\section*{Question: Why does my Dimmock dispersion at $L$ disagree with the edge mass?}

I model one $L$ valley of PbSe at 4 K, with a gap $E_g=0.145$ eV. The model has two Kramers doublets, $L_6^-$ above and $L_6^+$ below, and four far doublets. Energies count from midgap. Wave vectors count from $L$, with $k_l$ along the threefold axis and $k_t$ perpendicular to it. The dispersion is
\begin{equation}
\left(E-\tfrac{E_g}{2}-T_c\right)\left(E+\tfrac{E_g}{2}+T_v\right)=P_t^2k_t^2+P_l^2k_l^2,
\end{equation}
\begin{equation}
T_i=\frac{\hbar^2k_t^2}{2m_{t,i}}+\frac{\hbar^2k_l^2}{2m_{l,i}},\qquad i=c,v .
\end{equation}
My assumed transverse parameters are $2P_t^2/m_0=3$ eV, $m_{t,c}=0.3\,m_0$ and $m_{t,v}=0.4\,m_0$.

\textbf{My attempt, which is wrong.} The dispersion needs $P_t$ in eV nm, so I multiplied the energy by $\hbar^2/m_0$:
\begin{equation}
P_t^2=\frac{\hbar^2}{m_0}\times 3\ \mathrm{eV}
\quad\Rightarrow\quad P_t=0.478\ \mathrm{eV\,nm}\qquad\text{(wrong)}.
\end{equation}
At $k_t=0.2$ nm$^{-1}$ and $k_l=0$ this puts the electron 50.9 meV above the band edge. The curvature at $k=0$ gives a transverse edge mass of $0.0224\,m_0$. Second-order perturbation theory with the momentum matrix element gives a different mass. Where is the mistake?

\section*{Answer}

\subsection*{The symptom}

Call the momentum matrix element $p_t$, so that your assumed energy is $\mathcal E_t=2p_t^2/m_0$. The $k\cdot p$ coupling is $\hbar k_tp_t/m_0$, and second-order perturbation theory across the gap gives
\begin{equation}
\frac{(\hbar k_tp_t/m_0)^2}{E_g}=\frac{\hbar^2k_t^2}{2m_0}\,\frac{\mathcal E_t}{E_g}
\quad\Rightarrow\quad
\frac{m_0}{m_t^*}=\frac{\mathcal E_t}{E_g}+\frac{m_0}{m_{t,c}} .
\end{equation}
This yields $m_t^*=0.0416\,m_0$, against your $0.0224\,m_0$. Subtract the term $m_0/m_{t,c}$ from both inverse masses: your remainder is 41.4, the perturbative one 20.7. The ratio is 2.

\subsection*{The faulty line}

It is the conversion of $P_t^2$. One letter stands for two quantities: in $2P_t^2/m_0$ it is a momentum, in the dispersion an energy times a length. With separate symbols,
\begin{equation}
P_t=\frac{\hbar p_t}{m_0},\qquad
P_t^2=\frac{\hbar^2}{m_0^2}\,\frac{m_0\mathcal E_t}{2}=\frac{\hbar^2}{2m_0}\,\mathcal E_t .
\end{equation}
Your line has the right dimension but lacks the factor $1/2$. The mended value is $P_t=0.338$ eV nm.

\subsection*{The mended derivation}

For the cell-periodic functions at $L$,
\begin{equation}
H(\mathbf k)=H_L+\frac{\hbar^2k^2}{2m_0}+\frac{\hbar}{m_0}\,\mathbf k\cdot\boldsymbol\pi ,
\end{equation}
where $\boldsymbol\pi$ is the momentum operator including its spin-orbit part. Keep the two near doublets and fold in the far ones to order $k^2$.

\begin{itemize}
\item $\boldsymbol\pi$ is odd under inversion. It therefore couples $L_6^-$ to $L_6^+$ linearly in $k$, and the far levels add no $k^2$ term between these opposite parities.
\item Time reversal combined with inversion makes each diagonal $2\times2$ block a multiple of the unit matrix. The threefold axis gives its $k^2$ part the form $T_c$ or $-T_v$. The masses in $T_i$ thus contain the far bands and the free-electron term.
\item Both doublets transform as spin $1/2$ under the proper rotations of the $L$ point. With suitable phases, the coupling block is
\end{itemize}
\begin{equation}
S=P_t(\sigma_xk_x+\sigma_yk_y)+P_l\sigma_zk_z,\qquad
S^2=P_t^2k_t^2+P_l^2k_l^2 ,
\end{equation}
with $P_l=\hbar p_l/m_0$. The two-component amplitudes obey
\begin{equation}
\left(E-\tfrac{E_g}{2}-T_c\right)\psi_c=S\psi_v,\qquad
\left(E+\tfrac{E_g}{2}+T_v\right)\psi_v=S\psi_c .
\end{equation}
Multiply the first equation by the bracket of the second and insert the second. This gives your dispersion relation, and each root occurs twice because $S^2$ is a multiple of the unit matrix. The roots are
\begin{equation}
E_\pm=\frac{T_c-T_v}{2}\pm\sqrt{\left(\frac{E_g+T_c+T_v}{2}\right)^2+P_t^2k_t^2+P_l^2k_l^2}\, .
\end{equation}
Expanding to order $k^2$, with hole masses counted positive, gives the edge masses
\begin{equation}
\frac{1}{m^*_{j,i}}=\frac{2P_j^2}{\hbar^2E_g}+\frac{1}{m_{j,i}},\qquad j=t,l .
\end{equation}
For $j=t$, $i=c$ and $P_t^2=\hbar^2\mathcal E_t/2m_0$ this is the perturbative mass above, so the contradiction is gone.

Since $E_++E_-=T_c-T_v$, the coupling $P$ preserves the electron--hole mirror symmetry. It is broken where $T_c\ne T_v$, through the far bands and the free-electron term.

\subsection*{The size of the error}

For your gap and assumed parameters, at $k_t=0.2$ nm$^{-1}$ and $k_l=0$:

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended\\ \hline
$P_t$ (eV nm) & 0.478 & 0.338\\
electron edge mass $m_t^*/m_0$ & 0.0224 & 0.0416\\
$E_+-E_g/2$ (meV) & 50.9 & 30.6
\end{tabular}
\end{center}

The slip makes the edge mass 46\% too small and the energy above the edge 66\% too large. These percentages hold within the model, for its assumed parameters.

Near $k_t=0$ the mended dispersion follows the parabola $\hbar^2k_t^2/2m_t^*$ of the perturbative edge mass and bends below it at larger $k_t$, whereas the wrong one leaves the edge too steeply from the start. The curves show the electron energy above the band edge against $k_t$ at $k_l=0$, with $E_g=0.145$ eV, $\mathcal E_t=3$ eV, $m_{t,c}=0.3\,m_0$ and $m_{t,v}=0.4\,m_0$ held fixed.

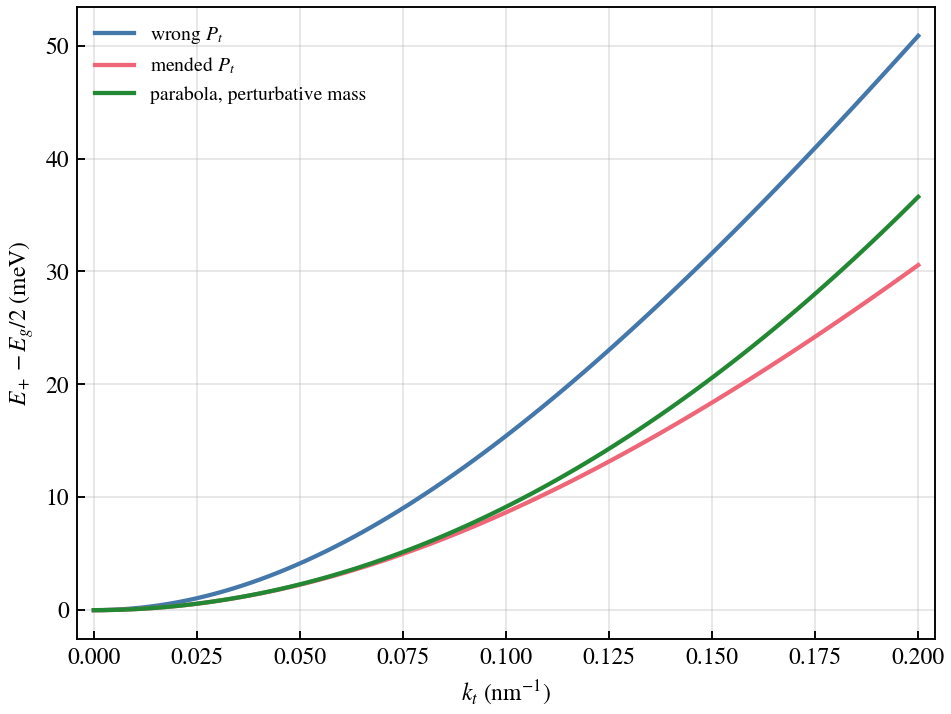

